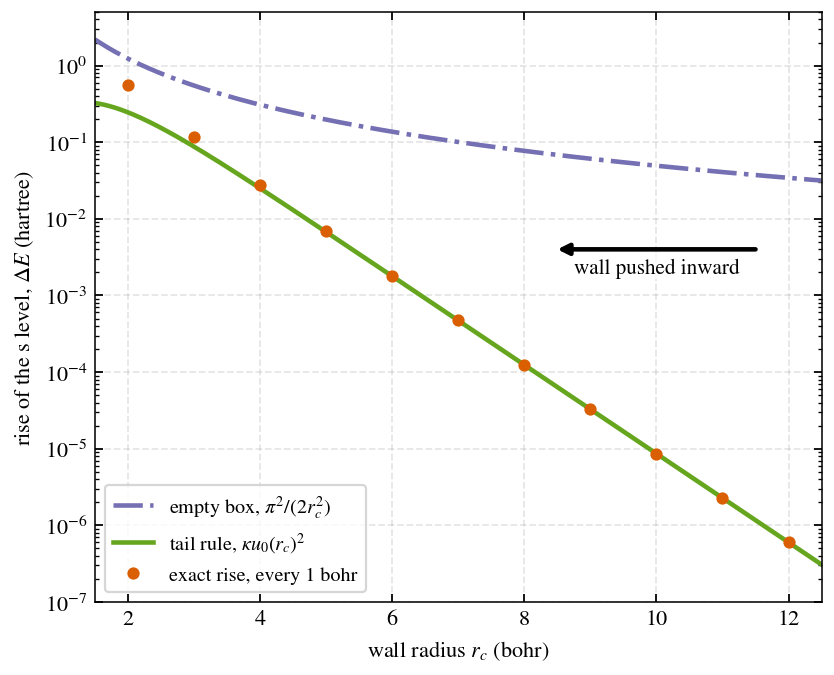

Follow one s electron in a model atom as a hard spherical wall closes in on it. The atom's potential is held fixed, and its parameters stand for no particular element. Each orange point is an exact solution for one wall position. The vertical axis shows how far the level has risen above its free value $E_0$. Start at the right edge and move left, with the arrow.

**1. Far out: turn the slope into a binding energy.**
On a logarithmic energy axis with a linear distance axis, a straight line means an exponential. The wall is touching the electron's tail, where the radial function $u_0$ falls as $e^{-\kappa r}$. The rise follows the probability per unit radial length, $u_0^2$, and so goes as $e^{-2\kappa r_c}$.

Find where the green line crosses $10^{-6}$ and where it crosses $10^{-3}$ hartree. Call the horizontal distance between the crossings $d$, in bohr. Three decades are a factor $e^{2\kappa d}$, so

$$\kappa=\frac{3\ln 10}{2d}\approx\frac{3.45}{d}.$$

Your reading should give a $\kappa$ close to 0.67 per bohr. In atomic units the free level then lies at $E_0=-\kappa^2/2\approx-0.22$ hartree. The plot shows only energy differences, yet its slope has revealed the absolute depth of the level.

**2. Compare with an electron that has no atom.**
The dash-dotted curve is the ground-state energy of an empty box of the same radius. It bends on these axes because it is a power law: halving the radius multiplies the energy by only four. Now measure its vertical distance from the orange points at 12 bohr, in decades, and again at 2 bohr. An electron in an empty box fills the space up to the wall, so even a distant wall costs it energy. The bound electron has almost nothing out there to squeeze.

**3. Close in: watch the tail rule fail.**
Follow the green line to its left end, where it flattens. It is built from the free orbital, whose $u_0^2$ has a maximum near 1.3 bohr, just outside the frame. The orange points do not flatten with it. The wall is now reshaping the main body of the orbital, and the free shape no longer tells what this costs.

**4. Find where the atom stops holding the electron.**
Use the result of step 1 once more. The confined level is $E=E_0+\Delta E$, so it reaches zero when the rise equals 0.22 hartree. Lay a ruler across the plot at that height, about a third of a decade above $10^{-1}$, and see which orange points lie above it.

For any such point the total energy is positive: the electron is held in place by the wall, and would not stay bound at that energy if the wall vanished. The slope at the far right has thus told you where, at the far left, binding gives way to caging.